# CIDNP from diffusive re-encounters and Kaptein's sign rules

Two radicals formed together in a liquid either recombine or diffuse apart. If recombination requires the electron singlet state, and if the nuclear spins set the rate at which singlet and triplet interconvert, the reaction sorts nuclear spin states between the two kinds of product. The resulting non-thermal populations are called chemically induced dynamic nuclear polarisation (CIDNP). This page derives their size, field dependence and sign, and evaluates them for a model of dibenzyl ketone.

## Premises and conventions

**P1. Spins.** Radicals 1 and 2 each carry one electron spin 1/2, with isotropic g-factors $g_1$ and $g_2$. The field $B>0$ lies along $z$. The electron Larmor frequencies are $\omega_n=g_n\mu_B B/\hbar$, and the isotropic hyperfine constants $a$ are signed angular frequencies. The observed nucleus sits on radical 1, which fixes the sign of $\Delta g=g_1-g_2$.

**P2. High field.** We take $|a|\ll\omega_1,\omega_2$ and keep the secular part $aS_zI_z$ of each hyperfine coupling. Between encounters the exchange and dipolar couplings of the electrons are set to zero. There is no electron or nuclear relaxation.

**P3. Motion.** The separation $r$ of the radicals undergoes free three-dimensional diffusion, independent of spin, with relative diffusion coefficient $D$, the sum of the two individual coefficients. An encounter is an arrival at the contact distance $d$. We write $\tau=d^2/D$.

**P4. Encounters.** At each encounter the coherence between singlet and triplet is destroyed. A singlet pair then recombines with probability $\lambda$, and a triplet pair does not react. Survivors restart at $r_0=d+\delta$. With $\eta=\delta/d$, we take the continuum limit $\eta\to0$ at fixed reactivity $k=\lambda/\eta$, where $0<k<\infty$.

**P5. Birth and fate.** The pair starts at contact, and this counts as its first encounter. All nuclear spin states are equally populated at birth. Pairs that recombine form the *cage product*. All others separate for good and carry their nuclear spin states unchanged into the *escape products*.

**P6. Detection.** The intensity of an NMR line is proportional to the population of its lower level minus that of its upper level. Positive intensity is absorption (A), and negative intensity is emission (E).

## Step 1: singlet–triplet mixing

By P1 and P2 the Hamiltonian between encounters is

$$
\frac{H}{\hbar}=\Big(\omega_1+\sum_{i\in 1}a_iI_{iz}\Big)S_{1z}+\Big(\omega_2+\sum_{l\in 2}a_lI_{lz}\Big)S_{2z}. \tag{1}
$$

Every $I_{iz}$ commutes with $H$, so the nuclear quantum numbers $m_i$ are conserved and each nuclear configuration can be treated separately. The nuclear Zeeman energy adds a constant within a configuration and has been dropped from (1).

For a fixed configuration the two brackets are numbers. Their difference is

$$
Q=\Delta\omega+\sum_{i\in1}a_im_i-\sum_{l\in2}a_lm_l,\qquad \Delta\omega=\frac{\Delta g\,\mu_BB}{\hbar}. \tag{2}
$$

Hence $H/\hbar$ is a multiple of $S_{1z}+S_{2z}$ plus $\tfrac12Q(S_{1z}-S_{2z})$.

The triplet states $T_+=|{\uparrow\uparrow}\rangle$ and $T_-=|{\downarrow\downarrow}\rangle$ are eigenstates of both operators. They acquire no singlet character and, by P4, do not recombine. The remaining states are

$$
|S\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad |T_0\rangle=\frac{|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle}{\sqrt2}.
$$

The operator $S_{1z}+S_{2z}$ annihilates both, and $S_{1z}-S_{2z}$ turns each into the other. A pair that starts in $T_0$ therefore evolves into $\cos(Qt/2)|T_0\rangle-i\sin(Qt/2)|S\rangle$. The probability of conversion after a time $t$, in either direction, is

$$
P_{\mathrm{conv}}(t)=\sin^2(Qt/2). \tag{3}
$$

## Step 2: the time to the next encounter

Let $f(t)\,dt$ be the probability that a pair starting at separation $r$ first reaches $d$ between $t$ and $t+dt$. Its Laplace transform $\phi(r,s)=\int_0^\infty f(t)e^{-st}dt$ obeys the backward diffusion equation, which in spherical symmetry reads

$$
\frac{D}{r}\frac{\partial^2(r\phi)}{\partial r^2}=s\phi .
$$

A pair at contact arrives at once, so $\phi(d,s)=1$. The transform must also vanish as $r\to\infty$. The equation makes $r\phi$ an exponential in $r$, and the two conditions select

$$
\phi(r_0,s)=\frac{d}{r_0}\exp\!\Big(-\delta\sqrt{s/D}\Big), \tag{4}
$$

where $\operatorname{Re}s\ge0$ and the root is the principal one. Setting $s=0$ gives the total probability of a re-encounter,

$$
p=\frac{d}{r_0}=\frac{1}{1+\eta}.
$$

The function whose transform is (4) is

$$
f(t)=p\,\frac{\delta}{\sqrt{4\pi D}}\;t^{-3/2}\exp\!\Big(-\frac{\delta^2}{4Dt}\Big). \tag{5}
$$

For $t\gg\delta^2/D$ the exponential tends to one, which leaves the $t^{-3/2}$ re-encounter law.

## Step 3: conversion during one excursion

Motion and spin are independent by P3. The probability $w$ that a pair returns *and* is found in the other of the two states $S$ and $T_0$ is therefore the integral of (3) weighted by (5). Since $\sin^2(Qt/2)=\tfrac12(1-\cos Qt)$, it follows from (4):

$$
w=\int_0^\infty f(t)\sin^2(Qt/2)\,dt=\tfrac12\big[\phi(r_0,0)-\operatorname{Re}\phi(r_0,i|Q|)\big].
$$

Using $\sqrt i=(1+i)/\sqrt2$, we have $\delta\sqrt{i|Q|/D}=(1+i)\eta q$, and so

$$
w=\frac p2\big(1-e^{-\eta q}\cos\eta q\big),\qquad q=\sqrt{\frac{|Q|d^2}{2D}}=\sqrt{\frac{|Q|\tau}{2}}. \tag{6}
$$

To first order in $\eta$,

$$
p=1-\eta,\qquad w=\tfrac12\eta q. \tag{7}
$$

The square root in $q$ comes from the $t^{-3/2}$ law. To see this, replace $f$ by its long-time form, set $p=1$ to this order, and substitute $v=|Q|t$:

$$
\frac{\delta}{\sqrt{4\pi D}}\int_0^\infty\frac{\sin^2(Qt/2)}{t^{3/2}}\,dt
=\frac{\delta\sqrt{|Q|}}{\sqrt{4\pi D}}\int_0^\infty\frac{\sin^2(v/2)}{v^{3/2}}\,dv .
$$

The last integral equals $\sqrt{\pi/2}$, so the expression is $\delta\sqrt{|Q|/8D}=\tfrac12\eta q$, in agreement with (7). The conversion probability (3) starts as $Q^2t^2/4$, but the average over return times is proportional to $|Q|^{1/2}$.

## Step 4: summing all re-encounters

Let $Y_S$ and $Y_T$ be the probabilities of eventual recombination for a pair that is at contact in $S$ or in $T_0$. Diffusion has no memory, and P4 removes the spin coherence, so every encounter is a fresh start. A survivor returns in the same state with probability $p-w$, returns in the other state with probability $w$, or escapes. Therefore

$$
\begin{aligned}
Y_S&=\lambda+(1-\lambda)\big[(p-w)Y_S+wY_T\big],\\
Y_T&=(p-w)Y_T+wY_S .
\end{aligned} \tag{8}
$$

Insert (7) and $\lambda=k\eta$. The terms of order zero cancel. Dividing by $\eta$ and letting $\eta\to0$ leaves

$$
k(1-Y_S)=Y_S+\tfrac12q\,(Y_S-Y_T),\qquad Y_T=\tfrac12q\,(Y_S-Y_T).
$$

The second equation gives $Y_T=qY_S/(2+q)$. It also turns the first into $k(1-Y_S)=Y_S+Y_T$. With $\Lambda=k/(1+k)$ the solution is

$$
Y_S=\frac{\Lambda(2+q)}{2+(2-\Lambda)q},\qquad Y_T=\frac{\Lambda q}{2+(2-\Lambda)q}. \tag{9}
$$

Setting $q=0$ shows that $\Lambda$ is the recombination probability of a singlet pair without spin mixing, and P4 gives $0<\Lambda<1$.

Both yields depend on $q$ through one function,

$$
u(q)=\frac{q}{1+\beta q},\qquad \beta=1-\frac\Lambda2,
$$

because (9) can be rewritten as $Y_T=\tfrac12\Lambda u$ and $Y_S=\Lambda-\tfrac12\Lambda(1-\Lambda)u$.

We consider three kinds of precursor. A triplet precursor populates the three triplet states equally, and a singlet precursor populates $S$. A random meeting of two free radicals populates all four states equally. In each case the cage yield has the form

$$
Y(Q)=Y_0+\mu\,C\,u(q), \tag{10}
$$

with $C>0$ and a sign $\mu=\pm1$:

| Precursor | Yield $Y$ | $Y_0$ | $\mu$ | $C$ |
|---|---|---|---|---|
| triplet | $Y_T/3$ | $0$ | $+1$ | $\Lambda/6$ |
| singlet | $Y_S$ | $\Lambda$ | $-1$ | $\Lambda(1-\Lambda)/2$ |
| random meeting | $(Y_S+Y_T)/4$ | $\Lambda/4$ | $+1$ | $\Lambda^2/8$ |

For $q\ll1$ we have $u\simeq q$, and (10) becomes the square-root law

$$
Y-Y_0\simeq\mu\,C\sqrt{\frac{|Q|d^2}{2D}}. \tag{11}
$$

The right side of (11) is larger in magnitude than $Y-Y_0$ from (10) by the factor $1+\beta q$.

## Step 5: the net polarisation

Take a pair with a single magnetic nucleus, of spin 1/2 and hyperfine constant $a$, on radical 1. By (2), its states $m=\pm\tfrac12$ have

$$
Q_\pm=\Delta\omega\pm\frac a2,\qquad q_\pm=\sqrt{\frac{|Q_\pm|\tau}{2}}.
$$

Define the amplitude $\Pi$ as the number of product molecules with $m=+\tfrac12$ minus the number with $m=-\tfrac12$, per radical pair formed. Each nuclear state occurs in half of the pairs. The cage product receives $\tfrac12Y(Q_\pm)$ and the escape products receive $\tfrac12[1-Y(Q_\pm)]$. Thus

$$
\Pi=\frac\varepsilon2\big[Y(Q_+)-Y(Q_-)\big], \tag{12}
$$

with $\varepsilon=+1$ for the cage product and $\varepsilon=-1$ for the escape products. The two amplitudes sum to zero, as conservation of $m$ requires.

Insert (10) into (12). The constant $Y_0$ cancels, and a common denominator gives

$$
u(q_+)-u(q_-)=\frac{q_+-q_-}{(1+\beta q_+)(1+\beta q_-)}.
$$

The CIDNP amplitude is therefore

$$
\boxed{\;\Pi=\mu\varepsilon\,C\sqrt{\frac{d^2}{8D}}\;\frac{G}{(1+\beta q_+)(1+\beta q_-)}\;} \tag{13}
$$

where

$$
G=\sqrt{\left|\frac{\Delta g\,\mu_BB}{\hbar}+\frac a2\right|}-\sqrt{\left|\frac{\Delta g\,\mu_BB}{\hbar}-\frac a2\right|}. \tag{14}
$$

For $q_\pm\ll1$ the denominator in (13) tends to one, and the amplitude reduces to

$$
\Pi_0=\mu\varepsilon\,C\sqrt{\tau/8}\;G. \tag{15}
$$

## Step 6: the field dependence

Multiply and divide (14) by the sum of the two roots. The numerator becomes $|Q_+|-|Q_-|$, whose magnitude is the smaller of $2|\Delta\omega|$ and $|a|$:

$$
G=\operatorname{sgn}(\Delta g)\operatorname{sgn}(a)\,\frac{\min\big(2|\Delta\omega|,\,|a|\big)}{\sqrt{|Q_+|}+\sqrt{|Q_-|}}. \tag{16}
$$

**Rise.** For $|\Delta\omega|\ll|a|/2$ both roots approach $\sqrt{|a|/2}$. Then $|G|\simeq|\Delta\omega|\sqrt{2/|a|}$, and the amplitude is linear in $B$ within the fields allowed by P2.

**Maximum.** Write $U(|Q|)=u(q)$. The function $u$ is increasing and concave in $q$, and $q$ is increasing and strictly concave in $|Q|$. Hence $U$ is increasing and strictly concave. With $z=|\Delta\omega|$, equation (12) reads

$$
|\Pi|=\frac C2\Big[U\big(z+\tfrac12|a|\big)-U\big(\big|z-\tfrac12|a|\big|\big)\Big].
$$

For $z<|a|/2$ the first argument grows with $z$ while the second shrinks, so $|\Pi|$ rises. For $z>|a|/2$ the derivative is proportional to $U'(z+|a|/2)-U'(z-|a|/2)$, which is negative by concavity. The maximum therefore lies at

$$
|\Delta g|\,\mu_BB_{\max}=\frac{\hbar|a|}{2}, \tag{17}
$$

whatever the values of $d$, $D$ and $\Lambda$. At this field one of $Q_\pm$ vanishes, so one nuclear state has no singlet–triplet mixing, and $|G|=\sqrt{|a|}$.

**Decay.** For $|\Delta\omega|\gg|a|/2$, equation (16) gives $|G|\simeq|a|/(2\sqrt{|\Delta\omega|})$. If $q_\pm\ll1$ still holds, then

$$
|\Pi|\simeq\frac{C|a|}{2}\sqrt{\frac{\tau}{8|\Delta\omega|}}\;\propto\;B^{-1/2},\qquad \frac{|a|}{2}\ll|\Delta\omega|\ll\frac1\tau. \tag{18}
$$

When $|\Delta\omega|$ is large compared with both $|a|/2$ and $1/\tau$, the denominator of (13) approaches $\beta^2|\Delta\omega|\tau/2$. The decay then steepens to $|\Pi|\simeq C|a|/(\beta^2\sqrt{8\tau}\,|\Delta\omega|^{3/2})$, which is proportional to $B^{-3/2}$.

## Step 7: Kaptein's rule for the net effect

In the product the nuclear Zeeman energy is $-\gamma\hbar Bm$, where $\gamma$ is the gyromagnetic ratio. The lower level is $m=+\tfrac12$ for $\gamma>0$ and $m=-\tfrac12$ for $\gamma<0$. By P6 the line intensity is proportional to $\operatorname{sgn}(\gamma)\,\Pi$.

In (13), all factors other than $\mu$, $\varepsilon$ and $G$ are positive, and (16) gives the sign of $G$. The sign of the line is thus

$$
\boxed{\;\Gamma_{\mathrm{net}}=\mu\,\varepsilon\,\operatorname{sgn}(\Delta g)\operatorname{sgn}(a)\operatorname{sgn}(\gamma)\;} \tag{19}
$$

with $+1$ for absorption and $-1$ for emission. For a nucleus with $\gamma>0$ the last factor drops out. The rule does not require small $q_\pm$. The net effect vanishes if $\Delta g=0$ or $a=0$.

## Step 8: Kaptein's rule for the multiplet effect

Now let the pair contain two spin-1/2 nuclei, the observed nucleus $i$ and a partner $j$, which end up in the same product molecule. Set $\sigma_{ij}=+1$ if they were on the same radical and $\sigma_{ij}=-1$ if they were on different radicals. Equation (2) becomes

$$
Q=(\Delta\omega+\sigma_{ij}a_jm_j)+a_im_i .
$$

For fixed $m_j$ this is the problem of Step 5 with a shifted $\Delta\omega$. Each of the four nuclear states now has weight 1/4 instead of 1/2. Writing $\Pi(\Delta\omega)$ for (13) with $a=a_i$, the population difference of nucleus $i$ at fixed $m_j$ is

$$
\Pi_{m_j}=\tfrac12\,\Pi(\Delta\omega+\sigma_{ij}a_jm_j). \tag{20}
$$

Suppose that $|\Delta\omega|<|a_j|/2$, which includes $\Delta g=0$. The hyperfine term then fixes the sign of the argument in (20), and

$$
\operatorname{sgn}\Pi_{m_j}=\mu\varepsilon\,\sigma_{ij}\operatorname{sgn}(a_ia_jm_j).
$$

The two lines of the doublet of nucleus $i$ have opposite signs.

To find which line is which, let the product have signed Larmor frequencies $\Omega_i$ and $\Omega_j$, with the signs of $\gamma_i$ and $\gamma_j$, and a scalar coupling $J_{ij}$ in hertz. We assume weak coupling, meaning that $2\pi|J_{ij}|$ is small compared with $|\Omega_i-\Omega_j|$ and $|\Omega_i|$. The levels are

$$
E/\hbar=-\Omega_im_i-\Omega_jm_j+2\pi J_{ij}m_im_j .
$$

Nucleus $i$ resonates at the angular frequency

$$
|\Omega_i-2\pi J_{ij}m_j|=|\Omega_i|-2\pi J_{ij}m_j\operatorname{sgn}\gamma_i .
$$

The higher-frequency line therefore has $\operatorname{sgn}m_j=-\operatorname{sgn}(J_{ij}\gamma_i)$. Its intensity has the sign of $\operatorname{sgn}(\gamma_i)\,\Pi_{m_j}$. The two factors $\operatorname{sgn}\gamma_i$ cancel, and this sign is $-\Gamma_{\mathrm{mult}}$, where

$$
\boxed{\;\Gamma_{\mathrm{mult}}=\mu\,\varepsilon\,\sigma_{ij}\operatorname{sgn}(a_ia_jJ_{ij})\;} \tag{21}
$$

We list the lines in order of decreasing frequency. Then $\Gamma_{\mathrm{mult}}=+1$ means emission followed by absorption (E/A), and $\Gamma_{\mathrm{mult}}=-1$ means A/E.

A condition on $\Delta\omega$ is needed for this rule. If $|\Delta\omega|>(|a_i|+|a_j|)/2$, both arguments in (20) lie on the same falling branch of Step 6. The two lines then share one sign, and their difference has the opposite sign to the one given by (21).

## Range of validity

Equations (13), (17) and (19) hold under P1–P6 for a pair with one magnetic nucleus of spin 1/2. The square-root forms (11) and (15) additionally require $|Q|\tau\ll1$, and the $B^{-1/2}$ decay requires the window stated in (18). The multiplet rule (21) holds under P1–P6 for two weakly coupled spin-1/2 nuclei with $|\Delta\omega|<|a_j|/2$.

## Numerical illustration: carbon-13 in a model of dibenzyl ketone

We model the photolysis of dibenzyl ketone, $(\mathrm{PhCH_2})_2\mathrm{CO}$, at $B$ = 2.3 T as cleavage into an acyl radical $\mathrm{PhCH_2CO^\bullet}$ and a benzyl radical $\mathrm{PhCH_2^\bullet}$. The pair is assumed to be born as a triplet, and its recombination restores the ketone, so $\mu=\varepsilon=+1$. The model includes no proton couplings and no fragmentation of the radicals before they recombine or escape.

All the following parameters are assumed, and the results belong to the model:

- The g-factors are 2.001 for the acyl radical and 2.003 for the benzyl radical.
- The contact distance is $d$ = 0.6 nm, and $D$ = 4 nm²/ns.
- The singlet recombination probability is $\Lambda$ = 0.5.
- The $^{13}\mathrm C$ couplings $a/2\pi$ are +350 MHz for the carbonyl carbon, +140 MHz for the acyl methylene carbon and +70 MHz for the benzyl methylene carbon.
- The model nucleus has a positive gyromagnetic ratio, with $\gamma/2\pi$ = 11 MHz/T.

These give $\tau$ = 90 ps, $\beta$ = 0.75 and $C$ = 0.0833. The largest hyperfine constant is 0.54 % of the electron Larmor frequency, in keeping with P2. For a nucleus on the acyl radical, $\Delta\omega/2\pi$ = −64.4 MHz. For a nucleus on the benzyl radical the radical labels are exchanged, and $\Delta\omega$ changes sign.

Each column below describes a pair with one $^{13}\mathrm C$ nucleus at the named position. The polarisation of the recombined molecules is

$$
P=\frac{Y(Q_+)-Y(Q_-)}{Y(Q_+)+Y(Q_-)}.
$$

| Quantity | Carbonyl | Acyl methylene | Benzyl methylene |
|---|---|---|---|
| $q_+$ | 0.177 | 0.0399 | 0.168 |
| $q_-$ | 0.260 | 0.195 | 0.0911 |
| $Y(Q_+)$ in % | 1.30 | 0.322 | 1.24 |
| $Y(Q_-)$ in % | 1.81 | 1.42 | 0.711 |
| $\Pi$ from (13), in % | −0.256 | −0.547 | 0.265 |
| $\Pi_0$ from (15), in % | −0.347 | −0.646 | 0.319 |
| $P$ in % | −16.5 | −62.9 | 27.2 |
| $B_{\max}$ in T | 6.25 | 2.50 | 1.25 |
| Sign from (19) | E | E | A |

The two acyl carbons have $\Delta g<0$ and $a>0$. Their $m=-\tfrac12$ state mixes faster, is enriched in the ketone, and gives emission. The benzyl carbon has $\Delta g>0$ and gives absorption.

The working field lies below $B_{\max}$ for both acyl carbons and above it for the benzyl carbon. It is closest to the maximum of the acyl methylene carbon, which has the largest $|\Pi|$ although its coupling is smaller than that of the carbonyl carbon. For the carbonyl carbon, the square-root form (15) exceeds (13) in magnitude by a factor of 1.35.

How fast must the radicals diffuse for the square-root form to hold? The plot shows the magnitudes of (13) and (15) against $D$ for the two acyl carbons, at fixed $B$ = 2.3 T, $d$ = 0.6 nm and $\Lambda$ = 0.5. The two forms approach each other for fast diffusion, where $q_\pm\ll1$, but as diffusion slows, (15) keeps growing as $D^{-1/2}$ while the full amplitude passes through a maximum and falls, because $u(q)$ tends to the same limit $1/\beta$ for both nuclear states.

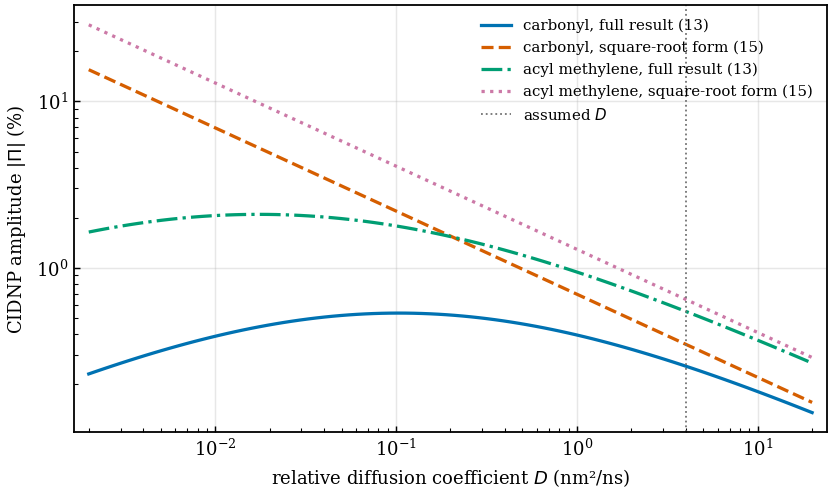

If both acyl carbons are $^{13}\mathrm C$, take the methylene carbon as $i$ and the carbonyl carbon as $j$, and assume $J_{ij}>0$. Then $\sigma_{ij}=+1$ and $|\Delta\omega|<a_j/2$, so (21) predicts E/A. Equation (20) gives −0.113 % for the higher-frequency line and +0.196 % for the lower-frequency line.

At 300 K the thermal polarisation of the model nucleus is $\tanh(\hbar\gamma B/2k_BT)$ = 2.0 × 10⁻⁶. The carbonyl line of the singly labelled, recombined ketone is therefore emissive and, per molecule, 8.1 × 10⁴ times as strong as its thermal absorption line.